# King plot linearity and its violation by the fourth radial moment

A King plot compares the isotope shifts of two spectral lines of one element, each divided by the same nuclear mass factor. This page derives the straight line that results when nuclear size enters through the mean-square radius $\langle r^2\rangle$, and the departure from that line caused by the next radial moment, $\langle r^4\rangle$.

## Conventions and premises

We use SI units, with $e>0$ the elementary charge, $m_e$ the electron mass and $Z$ the atomic number. One isotope $A'$ is the reference, and every other isotope $A$ forms a *pair* with it. For any quantity $X$ we write $\delta X=X^A-X^{A'}$. The mass factor of a pair is

$$\mu=\frac{1}{M_A}-\frac{1}{M_{A'}}\neq0,$$

where $M_A$ is the nuclear mass. Line $i$ has the frequency $\nu_i=(E_{\rm upper}-E_{\rm lower})/h$, and $\Delta_iX$ means the value of $X$ in its upper level minus that in its lower level.

The derivation rests on four premises.

1. **Nucleus.** Each nucleus is a spinless, rigid, spherical charge distribution $Ze\rho_A(r)$, with $\int\rho_A\,d^3r=1$ and moments $\langle r^k\rangle=\int r^k\rho_A\,d^3r$.
2. **Recoil.** The nuclear mass enters the electronic Hamiltonian through a term $\Lambda/M_A$, where the scalar operator $\Lambda$ is the same for all isotopes. Nonrelativistic recoil has this form: in the centre-of-mass frame the nucleus carries minus the total electron momentum $\mathbf P$, so $\Lambda=\mathbf P^2/2$.
3. **First order.** The unperturbed states belong to an infinitely heavy nucleus with the reference distribution $\rho_{A'}$. Recoil and the change $\delta\rho$ are treated in first-order perturbation theory, so their squares and products are dropped.
4. **Density at the nucleus.** In a sphere that contains each of the nuclei, the spherically averaged electron number density of a level is taken as $n(r)=n_0+n_2r^2$. Higher powers of $r$ are dropped.

## Step 1: the mass shift

By premises 2 and 3, recoil raises a level by $\langle\Lambda\rangle/M_A$. The expectation value is taken in the unperturbed state, which is common to all isotopes. Subtracting the two levels and then the two isotopes gives

$$\delta\nu_i^{\rm mass}=K_i\,\mu,\qquad K_i=\frac{\Delta_i\langle\Lambda\rangle}{h}.\tag{1}$$

## Step 2: the field shift

Replacing $\rho_{A'}$ by $\rho_A$ changes the Coulomb energy of a level, in first order, by

$$\delta E=-\frac{Ze^2}{4\pi\varepsilon_0}\iint\frac{n(r)\,\delta\rho(r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'=Ze\int\delta\rho(r')\,\phi(r')\,d^3r'.$$

Because $\delta\rho$ is spherical, the electron density could be replaced by its spherical average. In the second form we have integrated over $\mathbf r$ first, which produces the electrostatic potential $\phi$ of the electrons. It obeys Poisson's equation for the charge density $-en$:

$$\frac1{r^2}\frac{d}{dr}\left(r^2\frac{d\phi}{dr}\right)=\frac{e}{\varepsilon_0}\left(n_0+n_2r^2\right).$$

The operator on the left turns $r^2$ into $6$ and $r^4$ into $20r^2$. The solution that is regular at the origin is therefore

$$\phi(r)=\phi(0)+\frac{e}{\varepsilon_0}\left(\frac{n_0r^2}{6}+\frac{n_2r^4}{20}\right).$$

Both nuclei carry the same charge, so $\int\delta\rho\,d^3r=0$ and $\phi(0)$ drops out of $\delta E$. The other two terms give the changes of the moments:

$$\delta E=\frac{Ze^2}{\varepsilon_0}\left(\frac{n_0}{6}\,\delta\langle r^2\rangle+\frac{n_2}{20}\,\delta\langle r^4\rangle\right).$$

First-order shifts add. Taking the difference of the two levels and including (1), we obtain

$$\delta\nu_i=K_i\,\mu+F_i\,\delta\langle r^2\rangle+G_i\,\delta\langle r^4\rangle,\tag{2}$$

$$F_i=\frac{Ze^2\,\Delta_in_0}{6\varepsilon_0h},\qquad G_i=\frac{Ze^2\,\Delta_in_2}{20\varepsilon_0h}.\tag{3}$$

Each term of (2) is an electronic coefficient, independent of the pair, times a nuclear quantity, independent of the line. From here on we require $F_1\neq0$ and $F_2\neq0$, and define

$$\gamma_i=\frac{G_i}{F_i}=\frac{3}{10}\,\frac{\Delta_in_2}{\Delta_in_0}.\tag{4}$$

## Step 3: the straight line

Define the *modified shifts* $u_i$ and the modified moments $x$ and $y$ of a pair by

$$u_i=\frac{\delta\nu_i}{\mu},\qquad x=\frac{\delta\langle r^2\rangle}{\mu},\qquad y=\frac{\delta\langle r^4\rangle}{\mu}.$$

Division of (2) by $\mu$ makes the mass shift a constant:

$$u_i=K_i+F_i\,x+G_i\,y.\tag{5}$$

The King plot shows $u_2$ against $u_1$, with one point for each pair. Suppose first that $G_1=G_2=0$. Line 1 then gives $x=(u_1-K_1)/F_1$, and substitution into line 2 yields

$$u_2=\frac{F_2}{F_1}\,u_1+\left(K_2-\frac{F_2}{F_1}K_1\right).\tag{6}$$

No nuclear quantity remains in the coefficients. All pairs thus lie on one straight line of slope $F_2/F_1$ and intercept $K_2-(F_2/F_1)K_1$. The radii and masses decide where on the line a point falls, and they need not be known to draw it, apart from the factor $\mu$ in the $u_i$.

## Step 4: the fourth moment

Now keep the $G_i$. Line 1 gives $x=(u_1-K_1-G_1y)/F_1$, and the same substitution leaves an extra term $(G_2-F_2G_1/F_1)\,y$:

$$u_2=\frac{F_2}{F_1}\,u_1+\left(K_2-\frac{F_2}{F_1}K_1\right)+F_2\left(\frac{G_2}{F_2}-\frac{G_1}{F_1}\right)y.\tag{7}$$

The fourth moment thus moves points off the line (6) in proportion to $\gamma_2-\gamma_1$. If $\gamma_1=\gamma_2=\gamma$, equation (6) holds however large $\gamma$ is. Both lines then depend on the single combination $\delta\langle r^2\rangle+\gamma\,\delta\langle r^4\rangle$, which is eliminated just as $\delta\langle r^2\rangle$ was.

Points that leave the line (6) may still lie on another straight line. To separate a tilt from a bend, take three pairs $a$, $b$ and $A$, and write (5) for all three as a matrix product:

$$\begin{pmatrix}1&u_{1a}&u_{2a}\\1&u_{1b}&u_{2b}\\1&u_{1A}&u_{2A}\end{pmatrix}=\begin{pmatrix}1&x_a&y_a\\1&x_b&y_b\\1&x_A&y_A\end{pmatrix}\begin{pmatrix}1&K_1&K_2\\0&F_1&F_2\\0&G_1&G_2\end{pmatrix}.$$

The determinant $D$ of the left side is twice the signed area of the triangle formed by the three points of the plot, so it vanishes if and only if they are collinear. The product rule for determinants gives

$$D=F_1F_2\,(\gamma_2-\gamma_1)\,N,\tag{8}$$

$$N=(x_b-x_a)(y_A-y_a)-(x_A-x_a)(y_b-y_a).$$

The plot is therefore bent if and only if both the electronic factor $\gamma_2-\gamma_1$ and the nuclear factor $N$ differ from zero. The mass-shift constants do not appear in (8).

The nuclear factor can be written symmetrically in the four isotopes. Form the $4\times4$ matrix with rows $(1,\,1/M,\,\langle r^2\rangle,\,\langle r^4\rangle)$ for $A'$, $a$, $b$ and $A$. Subtract the first row from the others, expand along the first column, and take a factor $\mu$ out of each remaining row. The determinant comes out as $\mu_a\mu_b\mu_AN$. Choosing another of the four isotopes as reference permutes the rows, so whether $N$ vanishes does not depend on the reference.

## Step 5: the size of the bend

Draw the chord through the points $a$ and $b$, and let $\eta=(y_b-y_a)/(x_b-x_a)$. We require $x_b\neq x_a$ and $1+\gamma_1\eta\neq0$. From (5),

$$u_{ib}-u_{ia}=F_i\,(x_b-x_a)(1+\gamma_i\eta),\tag{9}$$

so the chord has the slope

$$S=\frac{F_2}{F_1}\,\frac{1+\gamma_2\eta}{1+\gamma_1\eta}.\tag{10}$$

This holds whether or not $N$ vanishes. A plot that is straight because $N=0$ can therefore have a slope different from $F_2/F_1$.

We define the *departure* of pair $A$ as its vertical distance from the chord, multiplied by $\mu_A$ to turn it back into a frequency:

$$\epsilon_A=\mu_A\left[u_{2A}-u_{2a}-S\,(u_{1A}-u_{1a})\right].$$

Subtracting the first row of $D$ from the other two shows that the bracket equals $D/(u_{1b}-u_{1a})$. With (8) and (9) this becomes

$$\epsilon_A=F_2\,(\gamma_2-\gamma_1)\,Q_A,\qquad Q_A=\frac{\mu_A\,N}{(x_b-x_a)(1+\gamma_1\eta)}.\tag{11}$$

The quantity $Q_A$ has the dimension of $\langle r^4\rangle$. It plays the part of $\delta\langle r^4\rangle$ once everything that the chord can absorb has been removed.

## Step 6: the electronic factor from the Dirac equation

To evaluate $\gamma_2-\gamma_1$ we add an orbital model. The density is a sum of Dirac orbital densities in a central potential energy $V(r)=V(0)+O(r^2)$. The contributions that change in a line are those of $s_{1/2}$ orbitals ($\kappa=-1$) and $p_{1/2}$ orbitals ($\kappa=+1$). All of them are assigned one energy $E$, which includes the rest energy.

An orbital with large radial component $g$ and small radial component $f$ has a density proportional to $g^2+f^2$, and

$$g'+\frac{1+\kappa}{r}\,g=\frac{E-V+m_ec^2}{\hbar c}\,f,\qquad f'+\frac{1-\kappa}{r}\,f=-\frac{E-V-m_ec^2}{\hbar c}\,g.$$

Put $W=E-V(0)$ and $k_\pm=(W\pm m_ec^2)/\hbar c$.

For $\kappa=-1$, regularity of the second equation requires $f(0)=0$, and the first then gives $g'(0)=0$. Up to normalisation, $g=1+\beta_2r^2+\dots$ and $f=\beta_1r+\dots$. The lowest orders of the two equations read $2\beta_2=k_+\beta_1$ and $3\beta_1=-k_-$, and the $r^2$ term of $V$ does not enter them. The density has the form of premise 4, with

$$\frac{n_2}{n_0}=2\beta_2+\beta_1^2=\frac{k_-^2}{9}-\frac{k_+k_-}{3}.$$

For $\kappa=+1$ the components exchange roles: $f=1+\beta_2r^2+\dots$ and $g=\beta_1r+\dots$, with $3\beta_1=k_+$ and $2\beta_2=-k_-\beta_1$. This replaces $k_-^2$ by $k_+^2$ in the density ratio. Multiplying by $3/10$ as in (4), we find for the two kinds of orbital

$$\gamma_s=\frac{k_-^2-3k_+k_-}{30},\qquad\gamma_p=\frac{k_+^2-3k_+k_-}{30}.\tag{12}$$

Let $w_i$ be the share of $\Delta_in_0$ that comes from $p_{1/2}$ orbitals. It is negative if the $p_{1/2}$ density changes in the direction opposite to the total. Since the orbital contributions add, (4) gives $\gamma_i=(1-w_i)\gamma_s+w_i\gamma_p$. With $k_+^2-k_-^2=4Wm_ec^2/(\hbar c)^2$ it follows that

$$\gamma_2-\gamma_1=(w_2-w_1)\,\frac{2Wm_ec^2}{15(\hbar c)^2}.\tag{13}$$

The terms in $W^2$, present in both $\gamma_s$ and $\gamma_p$, have cancelled. In this model two lines with equal $p_{1/2}$ shares give a straight King plot.

## Numerical illustration: even cadmium isotopes

Take $Z=$ 48 and the even mass numbers from 106 to 116, with $A'=$ 116 as reference and the masses set to $M_A=A$ amu. The nuclear and electronic parameters below are assumed, so the results describe a model of cadmium.

**Nuclei.** Each nucleus is a uniformly charged sphere of radius $R_A=r_0A^{1/3}$, with an assumed $r_0=$ 1.2 fm. Integration over the sphere gives $\langle r^2\rangle=3R_A^2/5$, $\langle r^4\rangle=3R_A^4/7$ and $\langle1/r\rangle=3/(2R_A)$. The reference nucleus has the radius 5.85 fm and contains all the others.

**Electrons.** We assume $E=m_ec^2$ and take $V(0)$ from the reference nucleus alone, $V(0)=-3Ze^2/(8\pi\varepsilon_0R_{A'})$. Then $W=$ 18.2 MeV, and (12) gives $\gamma_s=$ −5.84 × 10⁻⁴ fm⁻² and $\gamma_p=$ −5.52 × 10⁻⁴ fm⁻². The two model lines have these coefficients:

| Line | $K_i$, assumed (GHz amu) | $F_i$, assumed (GHz/fm²) | $w_i$, assumed | $G_i=\gamma_iF_i$ (MHz/fm⁴) |
|---|---|---|---|---|
| 1 | −600 | −4 | −0.05 | 2.342 |
| 2 | −1000 | −3 | −0.1 | 1.761 |

Equation (13) gives $\gamma_2-\gamma_1=$ −1.59 × 10⁻⁶ fm⁻². Equation (5) gives the points of the plot:

| $A$ | $\delta\langle r^2\rangle$ (fm²) | $\delta\langle r^4\rangle$ (fm⁴) | $u_1$ (GHz amu) | $u_2$ (GHz amu) |
|---|---|---|---|---|
| 106 | -1.199 | -56.94 | 5131.8 | 3298.5 |
| 108 | -0.956 | -45.69 | 5221.2 | 3365.5 |
| 110 | -0.715 | -34.37 | 5310.1 | 3432.3 |
| 112 | -0.475 | -22.98 | 5398.7 | 3498.7 |
| 114 | -0.237 | -11.52 | 5487.0 | 3564.9 |

**Tilt.** The line (6) has the slope 0.750000 and the intercept -550.00 GHz amu. The chord through $a=$ 106 and $b=$ 114 has $\eta=$ 66.9 fm². By (10) its slope is 0.749917, and its intercept $u_{2a}-Su_{1a}$ is -549.91 GHz amu.

**Bend.** For the three inner pairs, equation (11), evaluated with unrounded values, gives:

| $A$ | $G_2\,\delta\langle r^4\rangle$ (MHz) | $Q_A$ (fm⁴) | $\epsilon_A$ (Hz) |
|---|---|---|---|
| 108 | −80.5 | 0.0123 | 59.1 |
| 110 | −60.5 | 0.0121 | 57.7 |
| 112 | −40.5 | 0.00590 | 28.2 |

By (11), the ratio of the departure to the fourth-moment term itself is a product of two factors:

$$\frac{\epsilon_A}{G_2\,\delta\langle r^4\rangle}=\frac{\gamma_2-\gamma_1}{\gamma_2}\cdot\frac{Q_A}{\delta\langle r^4\rangle}.$$

For $A=$ 110 the first factor is 0.00272 and the second is −3.51 × 10⁻⁴, each below one percent in magnitude. In this model a fourth-moment term of magnitude 60.5 MHz in line 2 therefore displaces the point from the chord by 57.7 Hz.

Equation (11) of Step 5 gives the departure $\epsilon_A$ plotted here, with $A$ treated as continuous, for three values of $w_2$ at fixed $w_1=$ −0.05 and $F_2=$ −3 GHz/fm²; the points are the three tabulated pairs. Each curve vanishes at $A=$ 106 and 114, where the chord meets the King plot, and is largest in magnitude near $A=$ 109. The nuclear factor $Q_A$ fixes this shape, while by (13) the height is proportional to $w_2-w_1$, so the bend reverses when $w_2$ passes $w_1$.

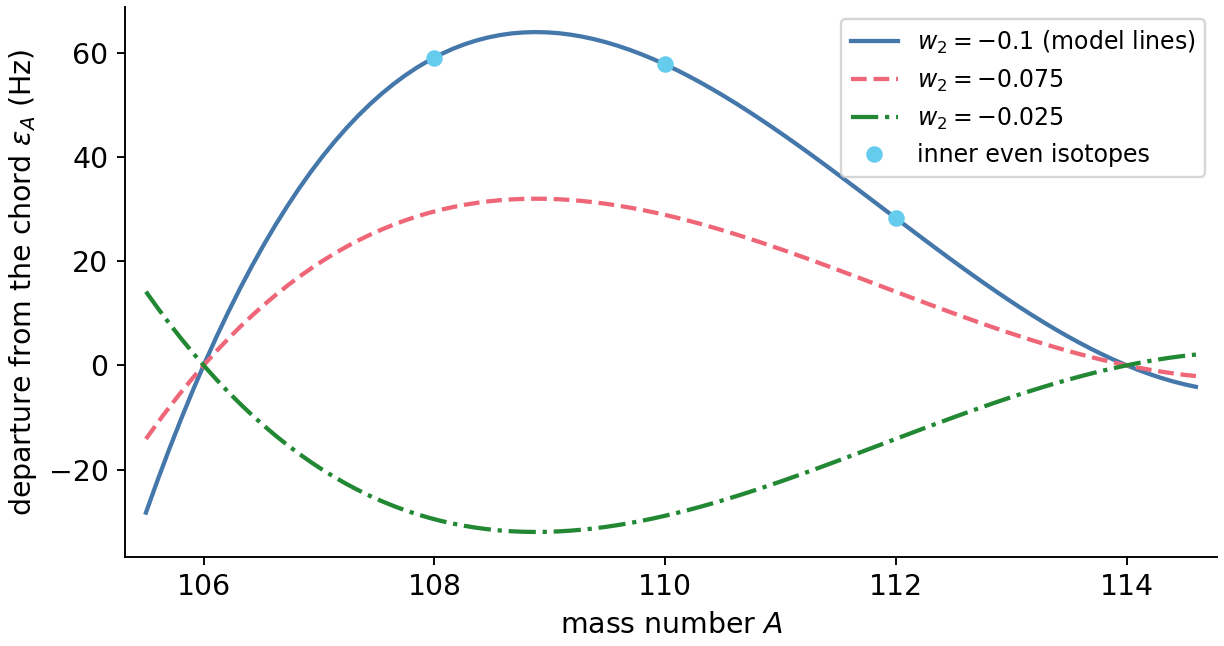

